\section*{Maxwell Garnett spheres: limits, scaling and the plasmon crossover}

I take spheres of relative permittivity $\varepsilon_2$ at volume fraction $0<f<1$ in a host $\varepsilon_1$, with fields $\propto e^{-i\omega t}$. My premises are local isotropic response, electrostatics at the scale of a sphere, and a mean-field closure: each sphere responds as if alone in the mean host field $E_h$.

For unit radius I write the potential as $-bE_hr\cos\theta$ inside and $-E_h(r-\beta/r^2)\cos\theta$ outside. Continuity of potential and normal displacement gives
\begin{equation}
b=1-\beta,\qquad \varepsilon_2b=\varepsilon_1(1+2\beta),\qquad
\beta=\frac{\varepsilon_2-\varepsilon_1}{\varepsilon_2+2\varepsilon_1}.
\end{equation}
The ratio of mean displacement to mean field is then
\begin{equation}
\frac{\varepsilon}{\varepsilon_1}=\frac{(1-f)+f(1+2\beta)}{(1-f)+f(1-\beta)}
=\frac{1+2f\beta}{1-f\beta}
\;\Longleftrightarrow\;
\frac{\varepsilon-\varepsilon_1}{\varepsilon+2\varepsilon_1}=f\beta .
\end{equation}

\subsection*{Dimensional analysis}
Electrostatics has no intrinsic length, so rescaling the whole geometry leaves $\varepsilon$ unchanged. For a given arrangement and given size ratios of the spheres, what remains is $\varepsilon/\varepsilon_1=F(\rho,f)$ with $\rho=\varepsilon_2/\varepsilon_1$. The closure compresses this to one variable, $x=f\beta$.

\subsection*{Regimes in $f$}
\begin{equation}
\frac{\varepsilon}{\varepsilon_1}=
\begin{cases}
1+3x+3x^2+\dots, & |x|\ll1,\\
-2-3/x+\dots, & |x|\gg1.
\end{cases}
\end{equation}
The dilute slope is $d\varepsilon/df=3\varepsilon_1\beta$, and the crossover is $f=1/|\beta|$. Positive $\rho$ gives $-1/2<\beta<1$, so it never reaches the second regime.

At the formal end $g=1-f\to0$ I find
\begin{equation}
\frac{\varepsilon}{\varepsilon_1}=\frac{3\rho-2g(\rho-1)}{3+g(\rho-1)}
=\rho-\frac{g}{3}(\rho-1)(\rho+2)+\dots,
\end{equation}
which requires $g|\rho-1|\ll3$. The leading term $\rho$ suffices alone if also $2g|\rho-1|\ll3|\rho|$.

\subsection*{Regimes in $\rho$, at fixed $f$}
\begin{equation}
\frac{\varepsilon}{\varepsilon_1}=\frac{2(1-f)+(1+2f)\rho}{(2+f)+(1-f)\rho}=
\begin{cases}
\dfrac{2-2f}{2+f}+\dfrac{9f\rho}{(2+f)^2}+\dots, & \rho\to0,\\[2ex]
\dfrac{1+2f}{1-f}-\dfrac{9f}{(1-f)^2\rho}+\dots, & |\rho|\to\infty.
\end{cases}
\end{equation}
The terms balance in magnitude at
\begin{equation}
\rho_n=\frac{2(1-f)}{1+2f},\quad \rho_d=\frac{2+f}{1-f},\quad
\rho_d-\rho_n=\frac{9f}{(1-f)(1+2f)}>0 .
\end{equation}
The leading constant suffices alone for $|\rho|\ll\rho_n$ in the first limit and for $|\rho|\gg\rho_d$ in the second. At $\rho=-\rho_d$ the denominator vanishes: the plasmon resonance sits on a crossover, outside both limits.

\subsection*{Metal nanospheres in glass}
I use a model metal, $\varepsilon_2=\varepsilon_b-\omega_p^2/[\omega(\omega+i\gamma)]$, with real positive $\varepsilon_1,\varepsilon_b$. Setting $A=(1-f)\varepsilon_b+(2+f)\varepsilon_1$, I get
\begin{equation}
\varepsilon=\varepsilon_1+\frac{3\varepsilon_1f(\varepsilon_b-\varepsilon_1)}{A}
+\frac{9\varepsilon_1^2f\,\omega_p^2/A^2}{\omega_f^2-\omega^2-i\gamma\omega},
\qquad \omega_f^2=\frac{(1-f)\omega_p^2}{A}.
\end{equation}
The absorption $\omega\,\mathrm{Im}\,\varepsilon$ halves where $|\omega_f^2-\omega^2|=\gamma\omega$, so its full width is $\gamma$ at every $f$. With $\omega_0=\omega_{f\to0}$, expansion gives
\begin{equation}
\omega_0-\omega_f=\frac{\gamma}{2}\frac{f}{f_c}+O(f^2),\quad
f_c=\frac{\gamma(\varepsilon_b+2\varepsilon_1)}{3\varepsilon_1\omega_0},\quad
\beta(\omega_0)=\frac{\varepsilon_b-\varepsilon_1}{\varepsilon_b+2\varepsilon_1}+\frac{i}{f_c}.
\end{equation}
For $f_c\ll1$, therefore, the dilute law at $\omega_0$ breaks down where the linear red shift reaches half the linewidth.

My assumed parameters are $\varepsilon_1=2.25$, $\varepsilon_b=9$, $\hbar\omega_p=9$ eV and $\hbar\gamma=0.1$ eV. They give $\hbar\omega_0=$ 2.45 eV and $f_c=$ 0.0816, against $1/|\beta(\omega_0)|=$ 0.0816. For two chosen fractions:

\begin{center}
\begin{tabular}{lcc}
$f$ & 0.01 & 0.2\\ \hline
$f/f_c$ & 0.122 & 2.45\\
$\hbar(\omega_0-\omega_f)$, full (meV) & 6.16 & 140\\
$\hbar(\omega_0-\omega_f)$, linear (meV) & 6.12 & 122\\
$\mathrm{Im}\,\varepsilon(\omega_0)$, full & 0.823 & 2.43\\
$\mathrm{Im}\,\varepsilon(\omega_0)$, dilute & 0.827 & 16.5
\end{tabular}
\end{center}

The columns lie on opposite sides of $f_c$. In the second, the dilute law overstates the loss at $\omega_0$ by a factor of 6.81, because the resonance has moved away from $\omega_0$. These numbers belong to the model metal and glass.

The volume fraction $f$ is varied in the plot of $\mathrm{Im}\,\varepsilon(\omega_0)$, with $\varepsilon_1=2.25$, $\varepsilon_b=9$, $\hbar\omega_p=9$ eV and $\hbar\gamma=0.1$ eV held fixed. Well below $f_c$ the full and dilute curves coincide. The full loss peaks close to $f_c$ and then falls, while the dilute law keeps rising in proportion to $f$.

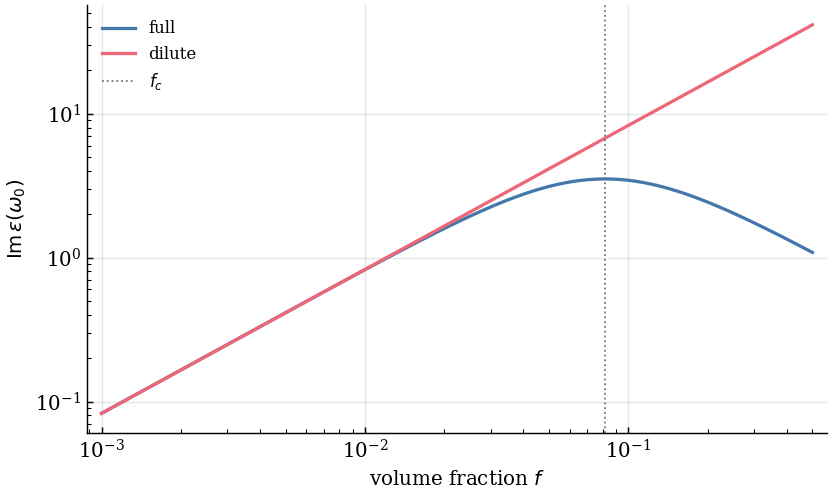

